**At the readings.** An HfO₂ capacitor on p-type silicon is held at 400 K. The following quasi-static capacitances were made for this exercise and rounded as data are. Charges and capacitances are per unit area.

| Reading $i$ | $V_{G,i}$ (V) | $C_i$ (nF/cm²) |
|---|---|---|
| 1 | -1.30 | 991 |
| 2 | -2.00 | 1081 |

Each capacitance has a standard error of 0.2 %. A separate made-up doping reading gives $N_A$ = 1.0 × 10¹⁷ cm⁻³ with a standard error of 10 %. The three errors are independent; voltages and temperature are taken as error-free. Wanted are the flat-band voltage $V_{FB}$ and the equivalent oxide thickness $t_{eq}=\kappa\varepsilon_0/C_{ox}$, defined with the reference value $\kappa$ = 3.9.

**At the gate equation.** The model is one-dimensional: an ideal metal gate, a charge-free insulator without interface states, and a thick substrate with uniform, fully ionised acceptors and classical holes obeying Boltzmann statistics. Electrons are omitted. The permittivity $\varepsilon_s$ = 11.7 $\varepsilon_0$ (compiled value, Ioffe Institute, room temperature) is assumed to hold at the measuring temperature. All inferred values belong to this model.

Let $v=kT/q$, let $\psi$ be the potential relative to the bulk, and put $u=-\psi/v$. Poisson's equation reads $u''=(qN_A/\varepsilon_s v)(e^u-1)$. Multiply by $u'$, integrate from the neutral bulk to the surface (index $s$) and apply Gauss's law:

$$|Q_s|=GC_{ox}\sqrt{e^{u_s}-u_s-1},\qquad G=\frac{\sqrt{2\varepsilon_s kTN_A}}{C_{ox}}.\tag{1}$$

In accumulation $\psi_s<0$ and $Q_s>0$, so the balance $V_G-V_{FB}=\psi_s-Q_s/C_{ox}$ becomes

$$V=|\psi_s|+\frac{|Q_s|}{C_{ox}},\qquad V=V_{FB}-V_G=|V_G-V_{FB}|.\tag{2}$$

**At "keep the majority exponential".** Strong accumulation is the premise $(1+u_s)e^{-u_s}\ll1$; this is the fraction of the exponential that is dropped under the root. Then $V=|\psi_s|+Ge^{|\psi_s|/2v}$. With $w=(V-|\psi_s|)/2v$ this becomes $we^w=(G/2v)e^{V/2v}$. The right side is positive, so there is one real solution, given by the principal branch $W_0$ of the inverse of $we^w$:

$$w=W_0\!\left[\frac{G}{2v}e^{V/2v}\right],\qquad |\psi_s|=V-2vw,\qquad |Q_s|=2vC_{ox}w.\tag{3}$$

**At what the curve can determine.** Taking logarithms gives

$$w+\ln w=\frac{V_*-V_G}{2v},\qquad V_*=V_{FB}+2v\ln\frac{G}{2v}.\tag{4}$$

Hence $dw/dV=w/[2v(1+w)]$, and

$$C=\frac{d|Q_s|}{dV}=C_{ox}\frac{w}{1+w}.\tag{5}$$

At known temperature the curve has two parameters, $C_{ox}$ and $V_*$. Multiplying $N_A$ by ten while lowering $V_{FB}$ by $v\ln10$ = 79.4 mV leaves it unchanged. No number of readings obeying (5) can therefore separate doping from flat-band voltage, which is why the doping reading is needed.

**At the inversion.** Equation (5) gives $w_i=C_i/(C_{ox}-C_i)$. Subtracting (4) at the two voltages eliminates $V_*$:

$$w_2-w_1+\ln\frac{w_2}{w_1}=\frac{V_{G,1}-V_{G,2}}{2v}.\tag{6}$$

Put $a_i=(1+w_i)^2$. For $C_{ox}>C_2>C_1$, the derivative of the left side with respect to $C_{ox}$ is $-(a_2-a_1)/C_{ox}<0$. That side falls from infinity to $\ln(C_2/C_1)$, which lies below the right side for these readings, so the root is unique.

It is $C_{ox}$ = 1151 nF/cm², with $w_1$ = 6.19 and $w_2$ = 15.4. Equation (4) gives $V_*$ = -0.747 V. The doping reading then supplies $G$ = 29.4 mV, and

$t_{eq}$ = 3.000 nm, $V_{FB}$ = -0.689 V.

By (3), the band bendings $|\psi_s|$ at the two readings are 184 and 247 mV.

**At the error bars.** Let $r_i=\delta C_i/C_i$. Varying (4) and (5) at fixed gate voltage gives, to first order,

$$r_i=\frac{\delta C_{ox}}{C_{ox}}+\frac{\delta V_*}{2va_i}.$$

Solving this pair,

$$\frac{\delta t_{eq}}{t_{eq}}=-\frac{\delta C_{ox}}{C_{ox}}=\frac{a_1r_1-a_2r_2}{a_2-a_1},\qquad \frac{\delta V_*}{2v}=\frac{a_1a_2}{a_2-a_1}(r_1-r_2).\tag{7}$$

A common scale error thus leaves $V_*$ unchanged, whereas a difference $r_1-r_2$ enters $\delta V_*/2v$ multiplied by 64. Since $G\propto\sqrt{N_A}/C_{ox}$,

$$\delta V_{FB}=2v\,\frac{a_1(a_2-1)r_1-a_2(a_1-1)r_2}{a_2-a_1}-v\frac{\delta N_A}{N_A}.\tag{8}$$

Independent contributions add in quadrature. The standard error of $t_{eq}$ is 0.008 nm. That of $V_{FB}$ is 12.8 mV, composed of 12.3 mV from the capacitances and 3.4 mV from the doping.

**At the dropped terms.** The fraction $(1+u_s)e^{-u_s}$ is 3.0 % at reading 1 and 0.62 % at reading 2. Its effect on the parameters follows from the same error formulas. Differentiating the untruncated equations (1) and (2) gives

$$\frac1C=\frac1{C_{ox}}+\frac1{C_s},\qquad C_s=\frac{GC_{ox}}{2v}\,\frac{e^{u_s}-1}{\sqrt{e^{u_s}-u_s-1}}.$$

With $u_s$ solved from (1) and (2) at the inferred parameters, this capacitance exceeds (5) by 0.32 % and 0.032 % at the two voltages. Inserted as $r_1$ and $r_2$ in (7) and (8), these excesses give biases of 0.001 nm in $t_{eq}$ and 12.7 mV in $V_{FB}$. The thickness bias is smaller than its standard error; the flat-band bias is comparable to its own. Subtracting them leaves

$t_{eq}$ = 2.999 ± 0.008 nm, $V_{FB}$ = -0.701 ± 0.013 V.

The readings were generated from (1) and (2) with the stated doping and the assumed values $t_{eq}$ = 3 nm and $V_{FB}$ = −0.7 V. Both corrected estimates lie within one standard error of them.

The strong-accumulation capacitance (5) falls visibly below the untruncated one near flat band, but the two nearly coincide at the readings, where both are still short of $C_{ox}$. They are plotted against gate voltage at 400 K with the doping reading and the uncorrected parameters $C_{ox}$ = 1151 nF/cm² and $V_{FB}$ = -0.689 V. The gap of only 0.32 % at reading 1, hard to see on this scale, is the main source of the 12.7 mV flat-band bias.

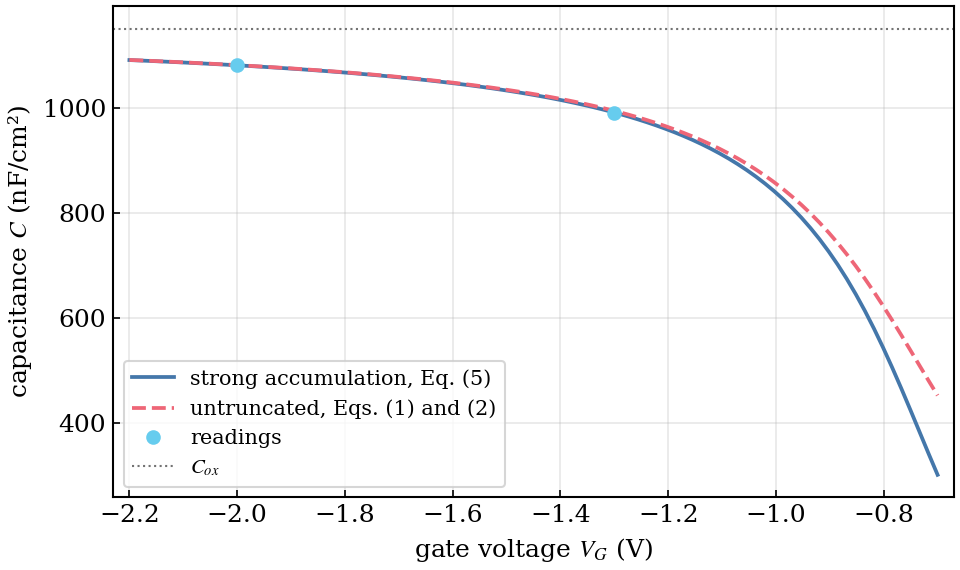

